# Koksma–Hlawka error bound for quasi-Monte Carlo yield integrals

A quasi-Monte Carlo estimate replaces the mean of a circuit response over process variation by an equal-weight average over $n$ chosen points. The Koksma–Hlawka inequality bounds the error of this estimate by a product of two factors: the variation of the response and the discrepancy of the points.

## Conventions and statement

We take $d$ independent process parameters. Each is written as its inverse cumulative distribution function evaluated at a coordinate $x_j$ that is uniform on $[0,1]$. The response is then a real function $f$, which we take to be defined on the closed cube $[0,1]^d$. For points $u_1,\dots,u_n$ in the cube, define

$$I(f)=\int_{[0,1]^d}f(x)\,dx,\qquad Q(f)=\frac1n\sum_{i=1}^n f(u_i),\qquad E(f)=Q(f)-I(f).$$

If $f$ is a frequency, $I(f)$ is the mean frequency. If $f$ is 1 for a passing circuit and 0 for a failing one, $I(f)$ is the parametric yield.

Inequalities between vectors hold component by component. We write $\mathbf 0=(0,\dots,0)$ and $\mathbf 1=(1,\dots,1)$, and $\chi[\cdot]$ is 1 when its argument is true and 0 otherwise. The letter $S$ denotes a nonempty subset of $\{1,\dots,d\}$ with $|S|$ members, and $\sum_S$ runs over all $2^d-1$ such subsets. The point $(x_S,\mathbf 1)$ has coordinates $x_j$ for $j\in S$ and 1 for all other $j$. These points make up the *face* $S$.

**Discrepancy.** The local discrepancy is the fraction of the points in the closed box $[\mathbf 0,x]$ minus the volume of that box:

$$\Delta(x)=\frac1n\sum_{i=1}^n\chi[u_i\le x]-\prod_{j=1}^d x_j. \tag{1}$$

The star discrepancy is $D^*=\sup_x|\Delta(x)|$, and $D_S^*$ is the same supremum restricted to the face $S$. It follows that $D_S^*\le D^*\le1$ and that $\Delta(\mathbf 1)=0$.

**Variation.** A grid $G$ consists of nodes $0=t_{j,0}<t_{j,1}<\dots<t_{j,K_j}=1$ in each coordinate $j$, and it divides each face into cells. The mixed difference $\delta_Sf$ of a cell is obtained by taking the upper value minus the lower value once in each coordinate of $S$. For a two-dimensional cell $[a,a']\times[b,b']$ it is

$$\delta_{\{1,2\}}f=f(a',b')-f(a,b')-f(a',b)+f(a,b).$$

The variation on the face $S$ and the Hardy–Krause variation anchored at $\mathbf 1$ are

$$V_S(f)=\sup_G\sum_{\text{cells of face }S}|\delta_Sf|,\qquad V(f)=\sum_SV_S(f). \tag{2}$$

When a cell is split, its mixed difference is the sum of those of its parts. By the triangle inequality, refining a grid cannot lower the sum in (2).

**Koksma–Hlawka inequality.** If $f$ is Riemann integrable and $V(f)$ is finite, then for any $n$ points

$$|E(f)|\le\sum_SV_S(f)\,D_S^*\le V(f)\,D^*. \tag{3}$$

The second inequality follows from $D_S^*\le D^*$, so each derivation has to establish the first.

## Route A: an integral representation of the response

For this route, let $f$ and all its mixed derivatives $\partial_Sf=\bigl(\prod_{j\in S}\partial/\partial x_j\bigr)f$ be continuous on the closed cube. The method is to write $f$ as a superposition of box indicators, whose integration errors are given by (1).

**A1. Expand from the anchor.** In one variable the fundamental theorem of calculus gives

$$f(x)=f(1)-\int_0^1\chi[x\le t]\,f'(t)\,dt.$$

Apply this to $x_1$, then to $x_2$ in both resulting terms, and so on through $x_d$. At each stage the coordinate is either set to 1, or differentiated and integrated with a minus sign. Label each of the $2^d$ final terms by the set of coordinates that were differentiated. The term with none is $f(\mathbf 1)$, so

$$f(x)=f(\mathbf 1)+\sum_S(-1)^{|S|}\int_{[0,1]^{|S|}}\chi[x\le(t_S,\mathbf 1)]\;\partial_Sf(t_S,\mathbf 1)\,dt_S. \tag{4}$$

The conditions $x_j\le1$ for $j\notin S$ hold throughout the cube, which allows them to be included in the indicator.

**A2. Average over the points.** All the dependence on $x$ in (4) is in the indicators. Since $Q$ is a finite sum, it passes under the integrals:

$$Q(f)=f(\mathbf 1)+\sum_S(-1)^{|S|}\int\frac1n\sum_{i=1}^n\chi[u_i\le(t_S,\mathbf 1)]\;\partial_Sf(t_S,\mathbf 1)\,dt_S.$$

**A3. Average over the cube.** The integrands in (4) are bounded and measurable, so Fubini's theorem lets us integrate over $x$ first. Each indicator integrates to the volume of its box:

$$I(f)=f(\mathbf 1)+\sum_S(-1)^{|S|}\int\Bigl(\prod_{j\in S}t_j\Bigr)\partial_Sf(t_S,\mathbf 1)\,dt_S.$$

**A4. Subtract.** The constant cancels, and the two weights combine into the local discrepancy. The result is the Hlawka–Zaremba identity

$$E(f)=\sum_S(-1)^{|S|}\int\Delta(t_S,\mathbf 1)\,\partial_Sf(t_S,\mathbf 1)\,dt_S. \tag{5}$$

To check the signs, take $f=x_1x_2$ and the single point $(p,q)$. The faces $\{1\}$, $\{2\}$ and $\{1,2\}$ contribute $-(\tfrac12-p)$, $-(\tfrac12-q)$ and $(1-p)(1-q)-\tfrac14$. Their sum is $pq-\tfrac14$, which equals $Q(f)-I(f)$.

**A5. Bound each integral.** On the face $S$ we have $|\Delta|\le D_S^*$, so

$$|E(f)|\le\sum_SD_S^*\int|\partial_Sf(t_S,\mathbf 1)|\,dt_S.$$

**A6. Identify the variation.** Integrating once in each coordinate of $S$ shows that $\delta_Sf$ is the integral of $\partial_Sf$ over the cell. No grid sum in (2) can therefore exceed $\int|\partial_Sf|\,dt_S$. By the mean value theorem for integrals, $\delta_Sf$ also equals the cell volume times $\partial_Sf$ at some point of the cell. The grid sum is thus a Riemann sum of the continuous function $|\partial_Sf|$, and it converges to the integral as the mesh shrinks. Hence

$$V_S(f)=\int|\partial_Sf(t_S,\mathbf 1)|\,dt_S. \tag{6}$$

Inserting (6) into step A5 gives (3).

## Route B: finite summation by parts on the sampling weights

For this route, let $f$ be Riemann integrable with finite $V(f)$. The method is to compare $Q(f)$ with a Riemann sum by finite matrix algebra and to take a limit at the end. It uses no derivative and no result of Route A.

**B1. Fit a grid to the points.** Choose a grid $G$ whose nodes in coordinate $j$ include the $j$th coordinate of every $u_i$. Each sample point then sits on a node $t_k=(t_{1,k_1},\dots,t_{d,k_d})$, where $k=(k_1,\dots,k_d)$ is a multi-index. Let $N_k$ be the number of sample points at $t_k$.

Define the lengths $\ell_{j,0}=0$ and $\ell_{j,r}=t_{j,r}-t_{j,r-1}$ for $r\ge1$. The Riemann sum that evaluates $f$ at the upper corner of every cell is

$$R_G(f)=\sum_kf(t_k)\prod_j\ell_{j,k_j}.$$

**B2. Write the difference as a scalar product.** Both $Q$ and $R_G$ are weighted sums over the same nodes, so

$$Q(f)-R_G(f)=\sum_kw_k\,f(t_k),\qquad w_k=\frac{N_k}{n}-\prod_j\ell_{j,k_j}.$$

**B3. Accumulate the weights.** Sum $w_l$ over all $l\le k$. The counts add up to the number of points in $[\mathbf 0,t_k]$, and the lengths telescope to $t_{j,k_j}$ in each coordinate. By (1),

$$\sum_{l\le k}w_l=\Delta(t_k).$$

Let $T_j$ be the square matrix of size $K_j+1$ with ones on and below the diagonal and zeros above it. Let $T=T_1\otimes\dots\otimes T_d$ be the Kronecker product. Collect the node values of $w$, $\Delta$ and $f$ in the columns $\mathbf w$, $\boldsymbol\Delta$ and $\mathbf f$. The cumulative sums then read $T\mathbf w=\boldsymbol\Delta$.

**B4. Move the inverse onto the response.** Each $T_j$ has determinant 1, so $T$ is invertible and

$$Q(f)-R_G(f)=\mathbf f^{\mathsf T}T^{-1}\boldsymbol\Delta=\sum_kc_k\,\Delta(t_k),\qquad \mathbf c=(T^{-1})^{\mathsf T}\mathbf f. \tag{7}$$

The inverse of $T_j$ has 1 on the diagonal and $-1$ directly below it. Its transpose acts on a column $y$ as

$$\bigl((T_j^{-1})^{\mathsf T}y\bigr)_r=\begin{cases}y_r-y_{r+1},&r<K_j,\\ y_{K_j},&r=K_j.\end{cases}$$

The inverse and the transpose of a Kronecker product are taken factor by factor, so this rule is applied once in every coordinate.

**B5. Read off the coefficients.** For a given $k$, let $S$ be the set of coordinates with $k_j<K_j$. In those coordinates the rule takes a difference, lower minus upper. In the remaining coordinates it sets $x_j=1$. Therefore

$$c_k=(-1)^{|S|}\,\delta_Sf$$

for the cell of the face $S$ whose lower corner is $t_k$. Every cell of every face occurs once. The one remaining node is the corner $\mathbf 1$, whose coefficient $f(\mathbf 1)$ is multiplied in (7) by $\Delta(\mathbf 1)=0$.

**B6. Bound the finite sum.** A node assigned to $S$ lies on the face $S$, so $|\Delta(t_k)|\le D_S^*$ there. By (2), the magnitudes $|c_k|$ of these nodes add up to at most $V_S(f)$. Grouping (7) by faces gives

$$|Q(f)-R_G(f)|\le\sum_SV_S(f)\,D_S^*.$$

**B7. Refine the grid.** The right side does not depend on $G$. Add nodes so that the largest interval tends to zero. The sample points remain on nodes, and Riemann integrability gives $R_G(f)\to I(f)$. The limit is (3).

## What each route assumes

**Shared premises.** Both routes integrate against the uniform measure on the unit cube, so the parameter distributions are part of $f$. Both pair boxes anchored at $\mathbf 0$ with faces anchored at $\mathbf 1$. Both use the fact that the sample weights add up to 1, which removes the term $f(\mathbf 1)$. Neither assumes that the points are random or independent, so (3) is a deterministic bound.

| | Route A | Route B |
|---|---|---|
| Premise on $f$ | continuous $f$ and $\partial_Sf$ on the closed cube | Riemann integrable, finite $V(f)$ |
| Object decomposed | the response, into box indicators | the weights, into differences of $\Delta$ |
| Tools | fundamental theorem of calculus, Fubini's theorem | triangular matrices, Riemann sums |
| Where the grid is refined | in identifying $V_S$ | in recovering $I(f)$ |
| Jumps in $f$ | excluded | allowed if $V(f)$ is finite |

**What the stronger premise gives.** A function that meets the premise of Route A is continuous and has finite variation by (6), so it also meets the premise of Route B. In return, Route A supplies the signed error (5) and a way to compute the variation by integration.

**What the weaker premise gives.** Route B admits the box indicator $f(x)=\chi[x\le y]$ with $y\ne\mathbf 1$. On any grid that has $y$ as a node, its coefficients are 1 at that node and 0 elsewhere, so $V(f)=1$. Its error is $\Delta(y)$ by definition. Taking the supremum over $y$ shows that, for this class of functions, the right side of (3) cannot be multiplied by a constant smaller than 1.

**What both exclude.** Inverting the definition of $\mathbf c$ gives $\mathbf f=T^{\mathsf T}\mathbf c$, that is,

$$f(t_k)=\sum_{l\ge k}c_l. \tag{8}$$

Any point $y$ can be made a node, so (8) implies $|f(y)-f(\mathbf 1)|\le V(f)$. An unbounded response therefore has infinite variation. A response that is linear, with nonzero slope, in an untruncated Gaussian parameter is of this kind, although it is smooth in the physical parameter.

## Points with discrepancy of order $(\ln n)^d/n$

Choose pairwise coprime integer bases $b_1,\dots,b_d$, each at least 2. Write the index $i=0,\dots,n-1$ in base $b$ as $i=\sum_{r\ge0}e_rb^r$, and reflect its digits to obtain $\phi_b(i)=\sum_{r\ge0}e_rb^{-r-1}$. The Halton points are $(\phi_{b_1}(i),\dots,\phi_{b_d}(i))$.

Call $[ab^{-r},(a+1)b^{-r})$, with integers $r\ge0$ and $0\le a<b^r$, an elementary interval. Requiring $\phi_b(i)$ to lie in it fixes $i$ modulo $b^r$. By the Chinese remainder theorem, a product of elementary intervals fixes $i$ modulo $P=\prod_jb_j^{r_j}$, and its volume is $1/P$. The number of points in it therefore differs from $n/P$ by at most 1.

Set $m_j=\lfloor\ln n/\ln b_j\rfloor+1$. The $j$th coordinate of every point is a multiple of $b_j^{-m_j}$, and this spacing is less than $1/n$. For a box $[\mathbf 0,x]$, raise each $x_j$ to the next larger multiple $y_j$, or keep $y_j=1$ if $x_j=1$. The half-open box $[\mathbf 0,y)$ contains the same points, and its volume is larger by at most $d/n$.

The digits of $y_j$ split $[0,y_j)$ into at most $B_j=(b_j-1)m_j$ elementary intervals. The half-open box thus splits into at most $\prod_jB_j$ products, each with a counting error of at most 1. The same argument applies to the coordinates of any face, so

$$D_S^*\le\frac1n\Bigl(|S|+\prod_{j\in S}B_j\Bigr). \tag{9}$$

Each $B_j$ grows as $\ln n$. At fixed dimension and bases, (3) and (9) give $|E(f)|=O\bigl((\ln n)^d/n\bigr)$ for every Riemann integrable $f$ of finite variation.

## Mean ring-oscillator frequency in five global parameters

We assume a model ring oscillator with a fixed supply voltage and a fixed number of stages. All stages share five parameters: gate overdrive $U$, gate length $L$, oxide thickness $t_{\rm ox}$, load capacitance $C$ and mobility $\mu$. The drive current is taken proportional to $\mu U^2/(Lt_{\rm ox})$, and the stage delay proportional to $C$ divided by that current. The frequency is then proportional to $\mu U^2/(Lt_{\rm ox}C)$, with an assumed nominal value $\nu_0$ of 1 GHz.

The parameters are assumed independent and uniform about their nominal values, with relative half-widths $a_j$. Put $z_j=2x_j-1$ and orient each coordinate so that increasing $x_j$ slows the oscillator. Then

$$f(x)=\nu_0\prod_{j=1}^5g_j(x_j),\qquad v_j=\frac{g_j(0)}{g_j(1)}-1,$$

where $v_j$ is the relative swing of the factor $g_j$.

| $j$ | Parameter | $g_j$ | Assumed $a_j$ | $v_j$ | Base $b_j$ |
|---|---|---|---|---|---|
| 1 | overdrive | $(1-a_1z_1)^2$ | 0.05 | 0.222 | 2 |
| 2 | gate length | $1/(1+a_2z_2)$ | 0.04 | 0.0833 | 3 |
| 3 | oxide thickness | $1/(1+a_3z_3)$ | 0.02 | 0.0408 | 5 |
| 4 | load capacitance | $1/(1+a_4z_4)$ | 0.03 | 0.0619 | 7 |
| 5 | mobility | $1-a_5z_5$ | 0.03 | 0.0619 | 11 |

Since every $a_j<1$, the response is smooth on the closed cube and both routes apply. Integrating factor by factor gives

$$I(f)=\nu_0\Bigl(1+\frac{a_1^2}{3}\Bigr)\prod_{j=2}^4\frac{\operatorname{artanh}a_j}{a_j},$$

so the mean frequency of the model is 1001.8 MHz.

Each factor is decreasing, so $\int_0^1|g_j'|\,dx_j=g_j(0)-g_j(1)=v_jg_j(1)$. Equation (6) then gives

$$V_S(f)=f(\mathbf 1)\prod_{j\in S}v_j,\qquad V(f)=f(\mathbf 1)\Bigl[\prod_{j=1}^5(1+v_j)-1\Bigr]=f(\mathbf 0)-f(\mathbf 1).$$

For this model the variation is the gap between the fast corner, 1244.4 MHz, and the slow corner, 801.2 MHz. It equals 443.1 MHz.

Now insert (9) into the face-by-face form of (3). The product terms sum by expanding $\prod_j(1+v_jB_j)$. For the terms with $|S|$, the faces that contain a given $j$ have total variation $f(\mathbf 0)\,v_j/(1+v_j)$. Together they give

$$|E(f)|\le\frac1n\left\{f(\mathbf 1)\Bigl[\prod_{j=1}^5(1+v_jB_j)-1\Bigr]+f(\mathbf 0)\sum_{j=1}^5\frac{v_j}{1+v_j}\right\}. \tag{10}$$

| $n$ | Right side of (9) for all five coordinates | Error bound (10), MHz |
|---|---|---|
| 100 | 3020 | 261 |
| 10000 | 726 | 16.1 |
| 1000000 | 53.9 | 0.636 |

At these three sample sizes the estimate (9) for $D^*$ exceeds 1, so using it in the product $V(f)D^*$ does not improve on $|E(f)|\le V(f)$. The bound (10) is below $V(f)$ in all three cases.

Direct evaluation at the first 100 Halton points gives an average of 1007.7 MHz. The error is 5.9 MHz, which lies within the bound in the first row.

The face-by-face bound (10) lies far below the product of $V(f)$ and the estimate (9) of $D^*$, by a factor of 2.0 × 10⁴ at $n$ = 10000, as the plot of both against $n$ shows for the half-widths and bases tabulated above. Both fall as $1/n$ between small upward steps, which occur where $n$ reaches a power of one of the bases, but the product drops below $V(f)$ only beyond the largest sample size in the table. The single point is the actual error at $n$ = 100, which is smaller than (10) by a further factor of 44.

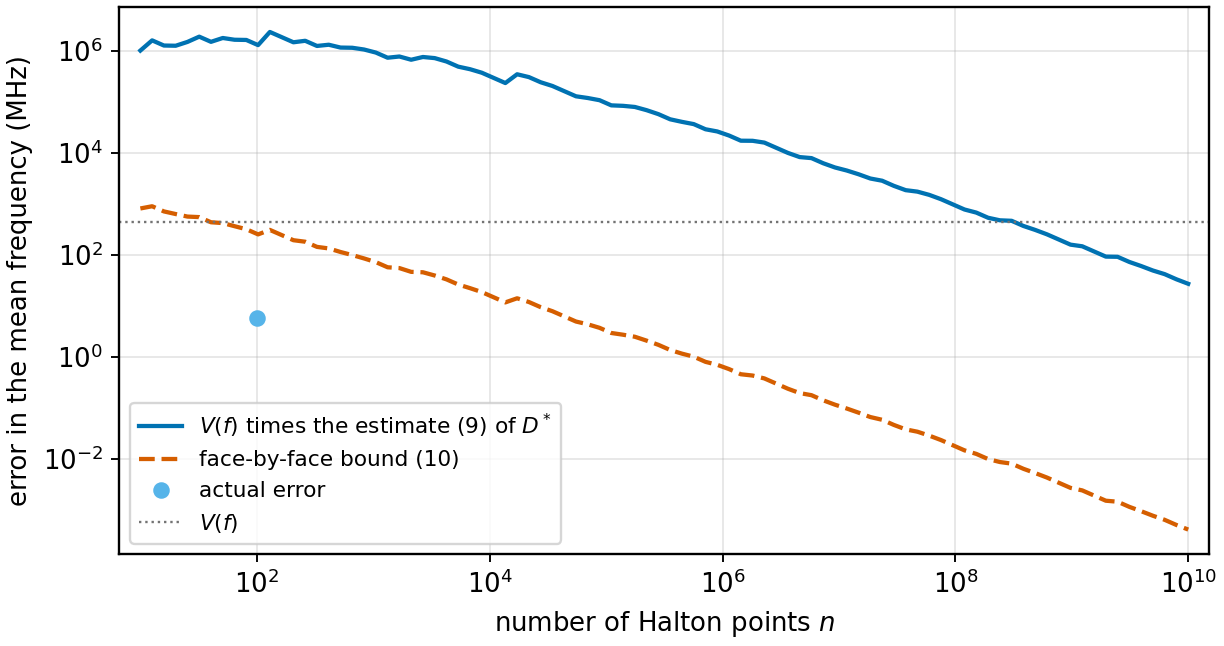

## The pass-fail indicator has infinite variation

Let a circuit pass when its frequency reaches a limit $\nu_{\rm spec}$, with $f(\mathbf 1)<\nu_{\rm spec}<f(\mathbf 0)$. The yield is $I(h)$, where $h(x)=\chi[f(x)\ge\nu_{\rm spec}]$.

First we bound $V(h)$ from below by a two-dimensional slice. Fix $x_3,x_4,x_5$ at grid nodes, and apply (8) to $h$. The mixed difference in $x_1$ and $x_2$ over the slice cell $(k_1,k_2)$ is the sum of the coefficients $c_l$ with $l_1=k_1$, $l_2=k_2$ and $l_j\ge k_j$ for $j\ge3$. Different cells use disjoint sets of coefficients, and none uses the corner $\mathbf 1$. The sum of $|\delta_{\{1,2\}}h|$ over the slice is therefore at most $V(h)$.

By continuity, $f=\nu_{\rm spec}$ at some interior point of the diagonal from $\mathbf 0$ to $\mathbf 1$. Take the slice through that point. Both $\partial f/\partial x_1$ and $\partial f/\partial x_2$ are negative, so the implicit function theorem makes the pass-fail boundary a strictly decreasing curve near that point.

Choose $M+1$ points on this curve and draw the grid lines through them. Each pair of neighbouring points forms two opposite corners of a cell. These two corners pass, the lower left corner passes, and the upper right corner fails. Each of the $M$ cells therefore has

$$\delta_{\{1,2\}}h=0-1-1+1=-1.$$

Thus $V(h)\ge M$ for every $M$, and $V(h)$ is infinite.

The argument carries over to any $d\ge2$ when a continuously differentiable response has two nonzero partial derivatives at an interior point of the pass-fail boundary. Other signs of these derivatives change which corner fails and leave $|\delta_{\{1,2\}}h|=1$. By contrast, the indicator of the anchored box $[\mathbf 0,y]$ with $y\ne\mathbf 1$ has variation 1 in every dimension.

For the model oscillator, (3) guarantees an error of order $(\ln n)^5/n$ in the mean frequency computed with Halton points. It gives no finite error bound for the yield at any frequency limit strictly between the slow and fast corners.